SATURATION OF THE TOTAL ELECTRON YIELD FROM A THIN FILM

The electron yield of an illuminated film rises with its X-ray absorption coefficient μ, but less than in proportion. This guide derives the yield of a film of thickness t, then finds the condition under which it follows μ. At each "Predict" line, stop and write down your own answer before reading on.

PREMISES AND SYMBOLS

1. The film is uniform and flat and lies on a substrate. Depth z runs from 0 at the outer surface to t at the buried interface.

2. X-rays enter at an angle θ from the surface normal, with 0 ≤ θ < 90°. They travel in straight lines, and none come back from below. The number entering the film per second is I₀, and the whole beam falls on the sample.

3. μ is the film's total absorption coefficient at the chosen photon energy, from all its elements and shells. The attenuation length along the beam is ℓₓ = 1/μ.

4. An absorption event at depth z delivers on average G exp(−z/ℓₑ) electrons to the vacuum. The escape depth ℓₑ is measured along the normal. G and ℓₑ have the same values at all photon energies and angles compared.

5. Y is the number of electrons per second leaving the surface because of absorption in the film. Electrons started by absorption in the substrate are a separate contribution and are not part of Y.

STEP 1. HOW MUCH LIGHT REACHES DEPTH z?

Predict: does the beam fall off with depth as exp(−μz), or faster?

To reach depth z the beam travels a path z/cos θ, which is longer than z unless θ = 0. Along the path the flux I loses the fraction μ per unit length, so

dI/dz = −(μ/cos θ) I.

Define the attenuation depth along the normal,

L = ℓₓ cos θ = cos θ/μ.

The solution with I(0) = I₀ is

I(z) = I₀ exp(−z/L).

At oblique incidence the fall is therefore faster than exp(−μz).

STEP 2. HOW MANY PHOTONS ARE ABSORBED IN A THIN LAYER?

The photons lost between z and z + dz are those absorbed there:

dA = −(dI/dz) dz = (I₀/L) exp(−z/L) dz.

As a check, the sum over the film is I₀[1 − exp(−t/L)], which is the incident flux minus the flux that reaches the interface.

STEP 3. HOW MANY ELECTRONS DOES THE LAYER SUPPLY?

Predict: which factor turns absorbed photons into emitted electrons?

By premise 4 it is G exp(−z/ℓₑ). The layer contributes

dY = (I₀G/L) exp(−z/L) exp(−z/ℓₑ) dz.

The two exponentials have different origins. The first says how much light arrives at depth z, and the second says how well electrons get out from there. Their product is exp(−κz), with

κ = 1/ℓₑ + 1/L.

STEP 4. ADD UP THE FILM

Integrating from 0 to t gives

Y = (I₀G/L) ∫₀ᵗ exp(−κz) dz = I₀G [1 − exp(−κt)]/(κL).

Since κL = 1 + L/ℓₑ, we have 1/(κL) = (ℓₑ/L)/(1 + ℓₑ/L). Writing L out again,

Y = I₀G · [ℓₑ/(ℓₓ cos θ)] / [1 + ℓₑ/(ℓₓ cos θ)] · {1 − exp[−t(1/ℓₑ + 1/(ℓₓ cos θ))]}.

This is the yield of the film. The absorption coefficient enters in three places: the numerator, the denominator and the exponent.

STEP 5. TEST THE FORMULA IN ITS LIMITS

Predict: what should Y become if every electron could escape, whatever its depth?

For ℓₑ → ∞ the formula gives I₀G[1 − exp(−t/L)]. This is G times the number of absorbed photons, as it must be.

For t → ∞ it gives I₀G (ℓₑ/L)/(1 + ℓₑ/L). If L then becomes much smaller than ℓₑ, the yield approaches I₀G. All photons are then absorbed at depths from which electrons escape readily, and a further increase of μ has almost nothing left to add. This is saturation.

For μ → 0 at fixed t, ℓₑ and θ, it gives

Y → I₀G (μℓₑ/cos θ)[1 − exp(−t/ℓₑ)],

which is proportional to μ.

STEP 6. MEASURE THE DEPARTURE FROM PROPORTIONALITY

A convenient measure is the local exponent

s = d ln Y/d ln μ,

taken at fixed t, ℓₑ and θ. If Y is proportional to μ, then s = 1. If Y no longer responds to μ, then s = 0.

Predict: raising μ increases the absorption per unit depth. What opposing effect does it have?

It also dims the light that reaches the deeper layers. To see both effects, put q = 1/L = μ/cos θ. At fixed θ, d ln μ = d ln q, and

Y = I₀G q ∫₀ᵗ exp(−qz) exp(−z/ℓₑ) dz.

The factor q in front contributes 1 to s. Differentiating the integral brings down a factor −z. Hence

s = 1 − q⟨z⟩ = 1 − ⟨z⟩/L,

where

⟨z⟩ = ∫₀ᵗ z exp(−κz) dz / ∫₀ᵗ exp(−κz) dz.

⟨z⟩ is the mean depth at which the emitted electrons originate. The loss of proportionality, 1 − s, is thus this mean depth divided by the attenuation depth of the light.

The denominator is J = [1 − exp(−κt)]/κ, and the numerator is −dJ/dκ. Therefore

⟨z⟩ = −d ln J/dκ = 1/κ − t/[exp(κt) − 1].

STEP 7. FIND WHEN THE YIELD FOLLOWS μ

Predict: which lengths can keep ⟨z⟩ small compared with L?

There are two upper bounds. First, the subtracted term in ⟨z⟩ is positive, so ⟨z⟩ < 1/κ. Because κ > 1/ℓₑ, it follows that ⟨z⟩ < ℓₑ. Second, the weight exp(−κz) decreases with depth. In each pair of depths placed symmetrically about t/2, the shallower one has the larger weight, so ⟨z⟩ < t/2. Together,

1 − s < b, with b = min(ℓₑ, t/2)/L.

So ℓₑ ≪ L is sufficient for s to be close to 1, and so is t ≪ L.

Is it also necessary that one of them holds? For this we need a lower bound. For positive u, the series of the exponential gives exp(u) − 1 > u + u²/2. With u = κt,

t/[exp(κt) − 1] < t/[κt(1 + κt/2)] = (1/κ) · 2/(2 + κt).

Inserting this in ⟨z⟩,

⟨z⟩ > (1/κ)[1 − 2/(2 + κt)] = t/(2 + κt).

Dividing by L and using κL = 1 + L/ℓₑ,

1 − s > 1/(1 + L/ℓₑ + 2L/t).

If 1 − s is small, the denominator on the right must be large, so L/ℓₑ or L/t must be large. The condition is therefore both necessary and sufficient:

Y follows μ if and only if ℓₑ ≪ ℓₓ cos θ or t ≪ ℓₓ cos θ.

One of the two is enough. A thin film can satisfy the condition even when its escape depth is long.

Films with t/L = 0.1 and t/L = 1 are compared with an infinitely thick one in the plot of s against ℓₑ/L, where t/L is held fixed along each curve. When ℓₑ/L is small, all three have s close to 1. When it is large, s falls towards 0 for the infinitely thick film but stays close to 1 for the thinnest.

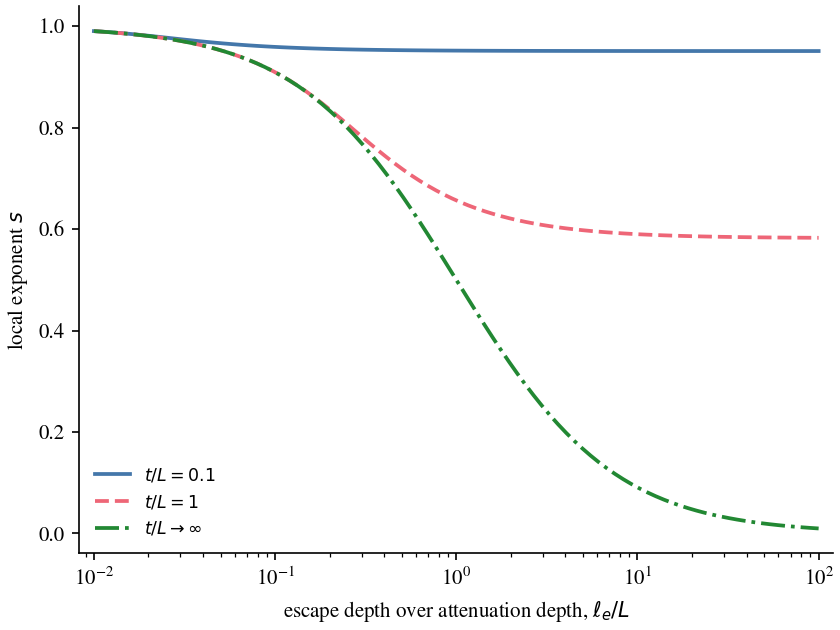

STEP 8. FROM THE LOCAL EXPONENT TO PEAK HEIGHTS

A spectrum compares the yields Y₁ and Y₂ at two absorption coefficients μ₁ < μ₂.

Predict: will the ratio Y₂/Y₁ be larger or smaller than μ₂/μ₁?

Integrating the definition of s gives

ln(Y₂/Y₁) = ∫ s d ln μ, from μ₁ to μ₂.

For μ > 0 we have s < 1, so the ratio is smaller. We also have ⟨z⟩ < 1/κ < L, so s > 0 and the yield still rises with μ. Peaks in Y are compressed but not inverted.

The bound b grows with μ. Its value b₂ at μ₂ therefore covers the whole interval, and

(μ₂/μ₁)^(1 − b₂) < Y₂/Y₁ < μ₂/μ₁.

NUMERICAL ILLUSTRATION: O K EDGE OF SiO₂ ON Si

Take an SiO₂ film of thickness t = 5 nm on Si. The remaining lengths are assumed parameters of a model oxide: an escape depth ℓₑ = 4 nm, an attenuation length ℓₓ = 300 nm at a reference energy above the O K edge, and ℓₓ = 150 nm at an absorption peak near the edge. The true ratio of peak to reference absorption is μ₂/μ₁ = 2.00.

Predict: will the peak be compressed more at normal incidence or at θ = 80°?

Normal incidence:
L at the peak = 150 nm
Y/(I₀G) at the reference energy = 0.00945
Y/(I₀G) at the peak = 0.0188
Y₂/Y₁ = 1.987
Reduction of the ratio below μ₂/μ₁ = 0.66 %

θ = 80°:
L at the peak = 26.0 nm
Y/(I₀G) at the reference energy = 0.0527
Y/(I₀G) at the peak = 0.102
Y₂/Y₁ = 1.927
Reduction of the ratio below μ₂/μ₁ = 3.7 %

The compression is stronger at the oblique angle, because tilting shortens L while t and ℓₑ stay fixed.

The local exponent tells the same story. At θ = 80° and at the peak, the mean depth of origin is ⟨z⟩ = 1.92 nm, so 1 − s = ⟨z⟩/L = 0.0737. This lies between the bounds of Step 7, 0.0558 and 0.0960. The bound of Step 8 requires Y₂/Y₁ to exceed 1.871, and it does.

Finally, let t → ∞ in the model oxide, with the same ℓₑ, the same two values of ℓₓ and θ = 80°. The ratio falls to 1.867, which is 6.7 % below μ₂/μ₁. The finite thickness of the 5 nm film thus reduces the saturation, since it removes the deep layers where the light is most strongly dimmed.